Dear colleague,

Suppose that the precursor and chemisorbed states of your N₂ on W(100) obey a master equation. You may then merge them into a few populations with rate constants of their own in two cases. In the first, all states of a group have the same total rate of transfer to each other group. In the second, the motion inside each group is fast, and the merging carries an error that can be calculated. I derive this twice, once from invariant subspaces of the rate matrix and once from the trajectories of a single molecule.

1. Conventions and statement

A molecule occupies one of finitely many states i with probability p_i(t). It jumps from i to j at the constant rate W_ji ≥ 0, so the second index marks the origin. With W_ii = −Σ_(j≠i) W_ji every column of W sums to zero, and the column vector p obeys

dp/dt = Wp.   (1)

Divide the states into two or more blocks A, B, … The block populations are q = Lp, where L_Ai = 1 for i in A and 0 otherwise. Define

w_B(i) = Σ_(j∈B) W_ji = (LW)_Bi.   (2)

For i outside B this is the total rate of jumping from i into B. For i inside B it is minus the total rate of leaving B from i. Next sort the jumps into two classes,

W = W₀/ε + W₁.   (3)

Here W₀/ε holds the jumps within blocks and W₁ those between blocks, each with the diagonal that makes its columns sum to zero. W₀ and W₁ stay fixed as the positive number ε varies. A jump within a block leaves q unchanged, so LW₀ = 0 and LW = LW₁.

For statements (II) and (III) below I take every block to be irreducible: each of its states can be reached from each other one by internal jumps. By the Perron–Frobenius theorem, W₀ then has in each block a simple eigenvalue zero, with a normalised stationary distribution π(i|A) > 0, and its other eigenvalues have negative real parts. Let E_iA = π(i|A) for i in A and 0 otherwise. Writing 1 for a unit matrix, we have the first two relations below and define P and Q by the others:

LE = 1,   W₀E = 0,   P = EL,   Q = 1 − P.   (4)

The projector P equilibrates each block without changing its population. Q projects on the vectors v with Lv = 0, which I call the fast subspace. There W₀ is invertible. Its group inverse W₀⁺ is that inverse on the fast subspace and zero on the columns of E:

W₀⁺W₀ = W₀W₀⁺ = Q,   W₀⁺P = PW₀⁺ = 0.   (5)

For any nonzero rate σ these relations give (W₀ − σP)(W₀⁺ − P/σ) = 1, so you can compute W₀⁺ as (W₀ − σP)⁻¹ + P/σ. The result has three parts.

(I) The block label is a Markov process, with the same constant rates for all initial distributions, if and only if for every pair A ≠ B the rate w_B(i) is the same for all i in A. That common value is the rate from A to B.

(II) Whether or not this condition holds, for small enough ε

dq/dt = (K + εK₁)q + O(ε²) + O(exp(−γt/ε)),   (6)

K = LW₁E,  that is,  K_BA = Σ_(i∈A) Σ_(j∈B) W_ji π(i|A),   (7)

K₁ = −LW₁W₀⁺W₁E.   (8)

The rate γ > 0 and the constants in the O terms are independent of ε, t and the initial distribution. Written in the space of the original states, the correction is εEK₁L = −εPW₁W₀⁺W₁P. Each nonzero K_BA thus has a relative error O(ε), and each vanishing one an absolute error O(ε).

(III) Let W also be irreducible as a whole and obey detailed balance, W_ji ρ_i = W_ij ρ_j, with equilibrium probabilities ρ_i. Let λ and κ be the smallest nonzero decay rates of W and K, a decay rate being minus an eigenvalue. Then, for every ε,

λ ≤ κ.   (9)

To see that these rates are real, put μ_A = Σ_(i∈A) ρ_i. Detailed balance for pairs inside a block gives π(i|A) = ρ_i/μ_A, and (7) becomes

K_BA μ_A = Σ_(i∈A) Σ_(j∈B) W_ji ρ_i.   (10)

The right side is symmetric in A and B, so K obeys detailed balance with respect to μ; it also inherits irreducibility from W. The matrices

H_ji = −W_ji √(ρ_i/ρ_j),   h_BA = −K_BA √(μ_A/μ_B)   (11)

are therefore symmetric, and they are similar to −W and −K. Both W and K can thus be diagonalised, with one simple eigenvalue zero and all others real and negative.

2. First derivation: invariant subspaces

The criterion. Suppose the blocks follow a Markov process with a rate matrix K′ for every initial distribution. The derivative of q at t = 0 gives LWp(0) = K′Lp(0) for every p(0), and hence

LW = K′L.   (12)

The entry (B, i) of this equation reads w_B(i) = K′_BA for i in A, which is the condition in (I).

Conversely, let the condition hold for all B ≠ A. It then holds for B = A too, because Σ_B w_B(i) = 0, and it defines a matrix K′ that satisfies (12). Repeated use of (12) gives LWⁿ = K′ⁿL, so that L exp(Wt) = exp(K′t)L.

The joint probability of finding given blocks at a series of times is obtained from p(0) by applying alternately the propagators exp(WΔt) and the diagonal matrices D_A that keep the components in block A, and finally summing all components. That sum can be taken after applying L. Now LD_A = d_A L, where d_A keeps component A of a block vector. Moving L to the right through the whole product turns it into the corresponding product for the Markov process with matrix K′, started from q(0). All joint probabilities agree, which proves (I). For irreducible blocks, multiplying (12) by E from the right shows that K′ = K.

The slow subspace. When (12) fails, look for a family of vectors p = (E + X)q that the dynamics maps into itself. The columns of the unknown matrix X lie in the fast subspace, LX = 0, so that q remains the vector of block populations. Invariance means that, for some matrix K_ε,

W(E + X) = (E + X)K_ε.   (13)

This equation is equivalent to its two images under L and Q. Applying L gives

K_ε = K + LW₁X.   (14)

Applying Q, with QW₀ = W₀, QE = 0 and QX = X, gives W₀X/ε + QW₁(E + X) = XK_ε. Multiply by εW₀⁺ and insert (14):

X = εW₀⁺[X(K + LW₁X) − W₁(E + X)].   (15)

The right side has its columns in the fast subspace and is ε times a polynomial in X. On the ball ‖X‖ ≤ 1 that polynomial is bounded and has a finite Lipschitz constant. For small enough ε the right side therefore maps the ball into itself and is a contraction. Banach's fixed-point theorem gives a unique solution in the ball, and (15) shows that it is O(ε). Putting this estimate back into (15), and the outcome into (14), we find

X = −εW₀⁺W₁E + O(ε²),   K_ε = K − εLW₁W₀⁺W₁E + O(ε²).   (16)

The approach to the subspace. For an arbitrary solution of (1), define the remainder v = p − (E + X)q. It satisfies Lv = 0. From dq/dt = LW₁p and (14),

dq/dt = K_ε q + LW₁v.   (17)

Differentiate the definition of v and use (13) and (17). The terms in q cancel, leaving

dv/dt = [W₀/ε + W₁ − (E + X)LW₁]v.   (18)

L annihilates the bracket from the left, so v stays in the fast subspace. In the stretched time u = t/ε, the matrix that drives v is W₀ + O(ε). The eigenvalues of W₀ on this subspace have negative real parts, so Lyapunov's theorem provides a positive definite quadratic form that decreases exponentially under dv/du = W₀v. The decrease survives a small enough change of the matrix. Hence v = O(exp(−γt/ε)), with γ independent of ε. Since q is bounded, (16) and (17) now give (6) to (8), which proves (II).

The bound. Define V_iA = √(ρ_i/μ_A) for i in A and 0 otherwise. Its columns have unit length and do not overlap, so VᵀV = 1, where ᵀ marks the transpose. From (10) and (11),

(VᵀHV)_BA = −Σ_(i∈A) Σ_(j∈B) W_ji ρ_i/√(μ_A μ_B) = h_BA.   (19)

The null vector of H has components √ρ_i, that of h has components √μ_A, and V maps the second onto the first. Let z be a unit eigenvector of h with eigenvalue κ. It is orthogonal to the null vector of h. Because V preserves scalar products, Vz is a unit vector orthogonal to the null vector of H. By the Rayleigh–Ritz principle, λ is the minimum of the quadratic form of H over all such vectors. Therefore

λ ≤ (Vz)ᵀH(Vz) = zᵀhz = κ,

which proves (III).

3. Second derivation: trajectories

The criterion. Imagine that you have recorded the block label of one molecule up to the present, and that it now reads A. If the molecule is in state i, it jumps into another block B during the next dt with probability w_B(i)dt, whatever happened before. Given your record, the rate of that jump is therefore

Σ_(i∈A) Prob(i | record) w_B(i).   (20)

If w_B(i) has one value throughout A, the average equals that value for every record and every preparation. The label is then a Markov process with these rates. Conversely, a molecule prepared in state i has the initial rate w_B(i). One set of block rates can serve all preparations only if this number is the same for all i in A. This proves (I).

Mixing inside a block. Switch off the jumps between blocks, and let U(u) = exp(W₀u) be the matrix of transition probabilities over a time εu. Fix some u₀ > 0. By irreducibility, all entries of U(u₀) within a block are positive. Two molecules in the same block can therefore be coupled so that, after an interval u₀, they occupy the same state with probability at least some δ > 0 and move together from then on.

Start one of them in state i and draw the other from π(i|A). The probability that they are still apart after n intervals is at most (1 − δ)ⁿ, and the second molecule remains in local equilibrium throughout. Hence there is a rate γ₀ > 0 such that

G(u) = U(u) − P = O(exp(−γ₀u)).   (21)

The integral Z of G over all u ≥ 0 thus exists. The entry εZ_ji is the mean extra time spent in j by a molecule that starts in i, compared with one that starts in local equilibrium. Integrating dG/du = W₀G from G(0) = Q to G(∞) = 0 gives W₀Z = −Q. Internal jumps conserve the block populations and preserve local equilibrium, so LG = 0 and GE = 0. In particular QZ = Z, and multiplying W₀Z = −Q by W₀⁺ yields

Z = ∫₀^∞ G(u) du = −W₀⁺.   (22)

A clock for the slow jumps. Choose a fixed rate ν larger than the total rate of leaving the block from any state. Let a Poisson clock tick at rate ν, independently of the molecule. At each tick, move the molecule from i to j with probability T_ji, where T = 1 + W₁/ν. The entries of T are nonnegative and its columns sum to one; the diagonal describes ticks at which nothing happens. Between ticks let the molecule make its internal jumps. A jump from i to a state j of another block then occurs at the rate νT_ji = W_ji, so this construction is the original process.

Now classify the trajectories at time t by the age s of the latest tick. With probability exp(−νt) there has been none. Otherwise the age lies in ds with probability ν exp(−νs)ds, and just before that tick the molecule had the distribution p(t − s), because the clock is independent of the past. Adding the cases gives

p(t) = exp(−νt)U(t/ε)p(0) + ∫₀^t exp(−νs)U(s/ε)νT p(t − s) ds.   (23)

The departure from local equilibrium is r = Qp = p − Eq. Since QU = G,

r(t) = exp(−νt)G(t/ε)p(0) + ∫₀^t exp(−νs)G(s/ε)νT p(t − s) ds.   (24)

Probabilities are bounded, so (21) gives the first estimate r = O(ε) + O(exp(−γ₀t/ε)). A change of block needs a tick, so q changes by O(s) during a time s, and

p(t − s) = Eq(t) + O(s) + r(t − s).

Insert these three terms in (24). The second contributes O(ε²), because the integral of s exp(−γ₀s/ε) over all s ≥ 0 is ε²/γ₀². By the first estimate, the third contributes O(ε²) + O(t exp(−γ₀t/ε)).

In the first term νTE = νE + W₁E, and the part νE drops out because GE = 0. Replacing exp(−νs) by 1 costs O(ε²), and extending the integral to infinity costs O(ε exp(−γ₀t/ε)). What remains is the integral (22). With γ = γ₀/2 and ε ≤ 1, all the exponential terms are O(exp(−γt/ε)), and

r(t) = εZW₁Eq(t) + O(ε²) + O(exp(−γt/ε)).   (25)

The arbitrary clock rate has disappeared from the leading term.

Counting the jumps. The population of B changes by the mean number of arrivals minus departures, so dq_B/dt = Σ_i w_B(i)p_i. With p = Eq + r this reads

dq/dt = Kq + εLW₁ZW₁Eq + O(ε²) + O(exp(−γt/ε)).   (26)

Since Z = −W₀⁺, this proves (II). Read from right to left, the correction has three factors. W₁Eq is the rate at which the slow jumps drain their departure states and fill their arrival states. The factor εZ gives the time for which that disturbance lasts, and LW₁ converts it into a flux between blocks. If the condition in (I) holds, then LW₁ = KL, and the correction vanishes because LZ = 0.

The bound. Take a real left eigenvector f of K, with Σ_B f_B K_BA = −κf_A. Along an equilibrium trajectory, let F(t) be the value of f on the block occupied at time t. Its mean Σ_A f_A μ_A vanishes, because Kμ = 0 and κ ≠ 0. Normalise f so that ⟨F²⟩ = 1, and define the correlation function Φ(t) = ⟨F(t)F(0)⟩. Counting the jumps in a short interval and using (10) gives its initial slope,

Φ′(0) = Σ_(A,B) f_B K_BA μ_A f_A = −κ.

Let m_i(t) be the mean of F(t) for a molecule in state i at time zero. Under detailed balance an equilibrium trajectory has the same statistics when run backwards, so F(−t) has the same conditional mean. Given the present state i, past and future are independent. By stationarity and the Cauchy–Schwarz inequality,

Φ(2t) = ⟨F(t)F(−t)⟩ = Σ_i ρ_i m_i(t)² ≥ [Σ_i ρ_i m_i(t)f(i)]² = Φ(t)²,   (27)

where f(i) is the value of f on the block of i. This also shows that Φ is nonnegative. Repeated halving of the time gives Φ(t) ≥ [Φ(t/N)]^N for N = 2, 4, 8, … As N grows, Φ(t/N) = 1 − κt/N + O(1/N²), and in the limit

Φ(t) ≥ exp(−κt)   for all t ≥ 0.   (28)

On the other hand, Φ is a finite sum of exponentials with the decay rates of W. Its constant term is ⟨F⟩² = 0, so Φ(t) = O(exp(−λt)). At large t this is compatible with (28) only if λ ≤ κ, which proves (III).

4. What each route assumes

Both routes start from finitely many states and from rates that depend neither on time nor on the populations. For an adsorbed layer this means independent molecules under fixed conditions. Statement (I) needs nothing further. Statement (II) needs irreducible blocks and the scaling (3), but no detailed balance. Statement (III) needs irreducibility and detailed balance, but no small ε.

The first route rests on the spectrum of W₀, which must lie strictly in the left half plane on the fast subspace. It takes ε small enough for (15) to be a contraction and for the Lyapunov form to keep decreasing. In its proof of (II), the signs of the rates enter through the Perron–Frobenius theorem and the boundedness of p. In return it supplies a matrix K_ε whose eigenvalues, by (13), are eigenvalues of W, and iteration of (15) generates the higher orders in ε. It uses detailed balance as the symmetry of H.

The second route needs nonnegative rates throughout, since it works with probabilities of trajectories. It needs a finite clock rate ν and a positive meeting probability δ. It solves no fixed-point problem, and its estimates hold for all ε ≤ 1. It uses detailed balance as the reversibility of equilibrium trajectories, and it yields the inequality (28) at every time.

Neither route assumes local equilibrium at the start. The price is the exponential term in (6), which falls to O(ε²) at t = (2ε/γ)ln(1/ε). Its time integral is O(ε), the same order as the effect of K₁ over a fixed time. A solution correct to first order therefore follows from K + εK₁ when you start it from the populations reached after this transient.

Neither route can dispense with detailed balance in (III). Take three states and a rate k, with jumps 1 → 2 and 2 → 1 at k/ε and one-way jumps 2 → 3 and 3 → 1 at k. Merge states 1 and 2. Equation (7) gives the block rates k/2 and k, so κ = 3k/2. The nonzero decay rates of W solve

λ² − 2k(1 + 1/ε)λ + k²(1 + 3/ε) = 0.

For 0 < ε < 1 the smaller root is λ = k[1 + 1/(1 + √(1 − ε))], which exceeds κ. Its expansion 3k/2 + εk/8 + O(ε²) agrees with (8), so (II) holds here while the bound fails.

5. A model of precursor and chemisorbed states

For your surface I assume a four-state model. Its scheme and all its rates are assumed, so the results belong to the model and are not properties of N₂ on tungsten. The mobile precursor block M contains state 1, above an inert site, and state 2, above a site that permits chemisorption. The chemisorbed block C contains the entry state 3 and a second binding geometry 4. The model has no adsorption from the gas, desorption or dissociation. Its jumps are

1 → 2 at a/ε,   2 → 1 at b/ε,
2 → 3 at k₊,   3 → 2 at k₋,
3 → 4 at c/ε,   4 → 3 at d/ε.

In the stationary state the net flux through each link of such an open chain vanishes, so detailed balance holds. The condition in (I) fails, because w_C(1) = 0 while w_C(2) = k₊.

Put g_M = a + b and g_C = c + d. The local equilibrium weights of the two connecting states are x = π(2|M) = a/g_M and y = π(3|C) = d/g_C. Equation (7) gives

K_CM = k₊x,   K_MC = k₋y,   κ = k₊x + k₋y.   (29)

In a two-state block W₀ = −gQ, with g the sum of its two rates, so Z = Q/g there. The net flux into C at lowest order is J₀ = k₊x q_M − k₋y q_C. The vector W₁Eq has the entry −J₀ at state 2 and +J₀ at state 3. Equation (25) then gives, to first order,

r₂ = −ε(1 − x)J₀/g_M,   r₃ = ε(1 − y)J₀/g_C.

A net flux into C thus depletes the precursor state that feeds it and overfills the state that receives it. The corrected flux is J₀ + k₊r₂ − k₋r₃ = (1 − εη)J₀, so

K₁ = −ηK,   η = k₊(1 − x)/g_M + k₋(1 − y)/g_C.   (30)

Both rate constants fall by the same factor, and λ = κ(1 − εη) + O(ε²).

Take the assumed values a = 200 s⁻¹, b = 800 s⁻¹, c = 300 s⁻¹, d = 100 s⁻¹, k₊ = 500 s⁻¹ and k₋ = 40 s⁻¹. They give K_CM = 100 s⁻¹, K_MC = 10 s⁻¹, κ = 110 s⁻¹ and η = 0.475. Diagonalising the full four-state matrix gives λ, which compares with the first-order formula as follows.

ε = 1:   λ = 72.241 s⁻¹,   κ(1 − εη) = 57.750 s⁻¹,   (κ − λ)/(εκ) = 0.3433
ε = 0.1:   λ = 104.949 s⁻¹,   κ(1 − εη) = 104.775 s⁻¹,   (κ − λ)/(εκ) = 0.4592
ε = 0.01:   λ = 109.479 s⁻¹,   κ(1 − εη) = 109.478 s⁻¹,   (κ − λ)/(εκ) = 0.4734
ε = 0.001:   λ = 109.948 s⁻¹,   κ(1 − εη) = 109.948 s⁻¹,   (κ − λ)/(εκ) = 0.4748

In every row λ lies below κ, as (III) requires, and the last quantity approaches η, as (II) requires.

The figure compares the rate λ of the full four-state matrix with the first-order formula κ(1 − εη) and the bound κ = 110 s⁻¹, as ε varies and the six assumed rates stay fixed. The first-order line is the tangent to λ at ε → 0. As the motion inside the blocks slows down, λ falls ever further below κ, but by less than the first-order formula predicts.

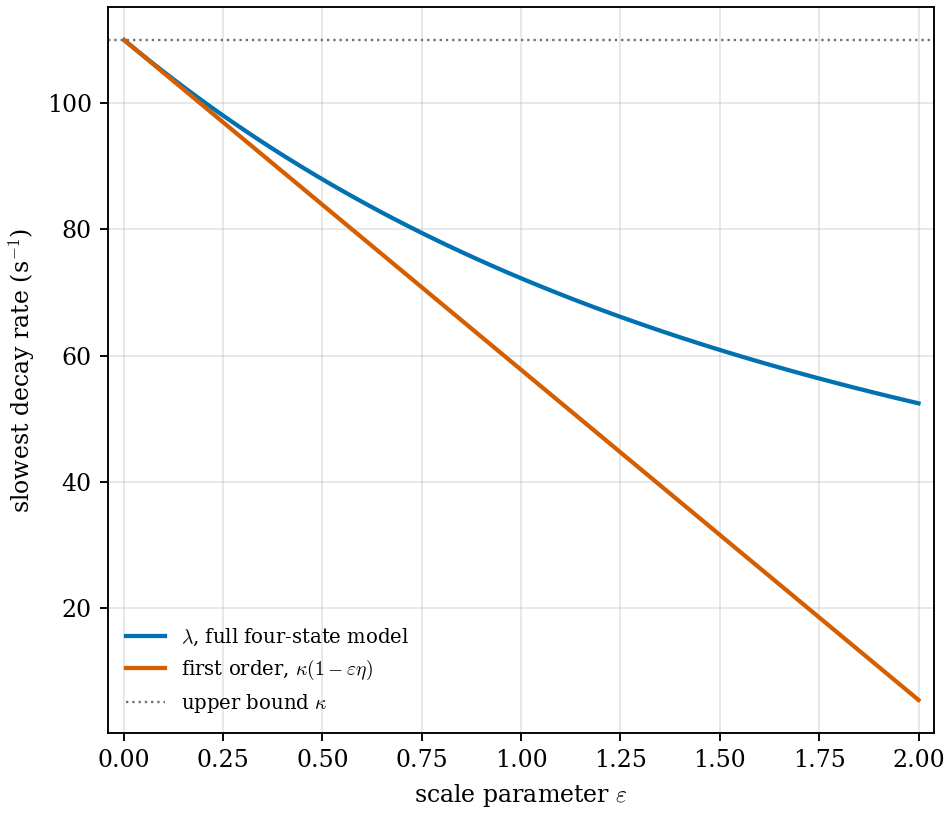

For any two blocks that meet the premises of (III), equation (10) gives K_CM = κμ_C and K_MC = κμ_M. If you measure the slowest relaxation rate and the equilibrium populations, and infer rate constants as λμ_C and λμ_M, you therefore obtain lower limits on the locally averaged rates (7). In the model at ε = 0.1, the chemisorption rate constant inferred in this way is 95.4 s⁻¹, which falls short of K_CM by 4.59 percent.

With best wishes from the theory side